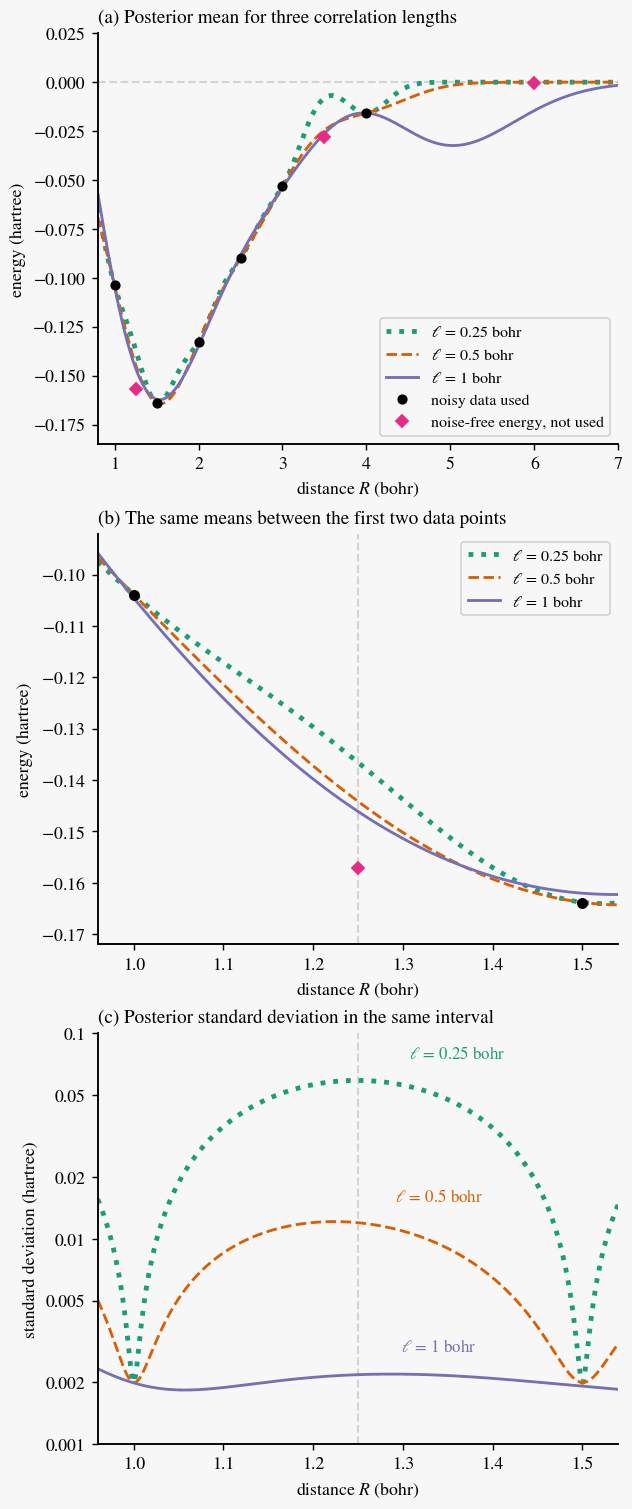

Two hydrogen atoms attract each other with an energy that depends on their distance $R$. Here that energy was computed by full configuration interaction in a small basis set (cc-pVDZ), relative to the separated atoms. The basis error is not small, so treat the curve as a test function rather than as the true H₂ potential.

Six of these energies, with artificial noise of standard deviation 0.002 hartree added, were given to a Gaussian-process regression. Its prior has mean zero, a standard deviation of 0.1 hartree at every distance, and a Gaussian correlation of length $\ell$ between energies at different distances. At each $R$ the regression returns a Gaussian distribution for the noise-free energy, with its mean in panels (a) and (b) and its standard deviation in panel (c).

The magenta diamond on the dashed vertical line in panel (b) is a noise-free energy that the regression never saw. **How many times larger is the probability density that the $\ell = 0.5$ bohr model (orange) assigns to this energy than the density assigned by the $\ell = 0.25$ bohr model (teal)?**

- **A.** about 0.6
- **B.** about 1.6
- **C.** about 3
- **D.** about 5

**Answer: C.**

If the diamond lies a distance $d$ from a model's mean, and the model's standard deviation is $s$, the density there is

$$p=\frac{1}{s\sqrt{2\pi}}\,e^{-d^2/(2s^2)} .$$

Panel (b) supplies $d$ and panel (c) supplies $s$, both on the dashed vertical line. For orange, $d\approx0.013$ and $s\approx0.012$ hartree, so the exponential is about 0.56. For teal, $s\approx0.06$ hartree, and the gap in panel (b) is only about a third of that, which gives an exponential of about 0.95. The ratio is then

$$\frac{p_{0.5}}{p_{0.25}}\approx\frac{0.06}{0.012}\times\frac{0.56}{0.95}\approx 3 .$$

**Why the others fail**

- **A** compares only the exponentials, $0.56/0.95\approx0.6$. That rewards teal for having the diamond well inside its error bar, but ignores that a wide Gaussian spreads its probability thinly.
- **B** is the ratio of the two gaps in panel (b), teal over orange. It compares the means and leaves out the error bars altogether.
- **D** is the ratio of the standard deviations alone. It would hold if the diamond lay on both means. Orange misses by about one standard deviation and pays for it.

**Now try the solid blue curve.** Its mean passes closest to the diamond, and its standard deviation is the smallest of the three. Yet when you measure its gap in panel (b) against its height in panel (c), the miss is about five standard deviations. The exponential falls to roughly $e^{-12.5}\approx4\times10^{-6}$, and the density ends up tens of thousands of times below orange's. The best point prediction here comes with the worst probabilistic one.

The blue error bar was narrow before any energy was known. With $\ell$ and the other prior settings fixed, the standard deviation depends on where the data were taken and how noisy they are, not on the energies found. The diamond is 0.25 bohr from each neighbouring data point. The teal prior gives energies that far apart a correlation of $e^{-1/2}\approx0.61$, the blue one $e^{-1/32}\approx0.97$. Blue's confidence is therefore largely an assumption about smoothness, and the diamond is evidence against the prior that contains it. One withheld energy is still too little to settle the best $\ell$ for the whole curve.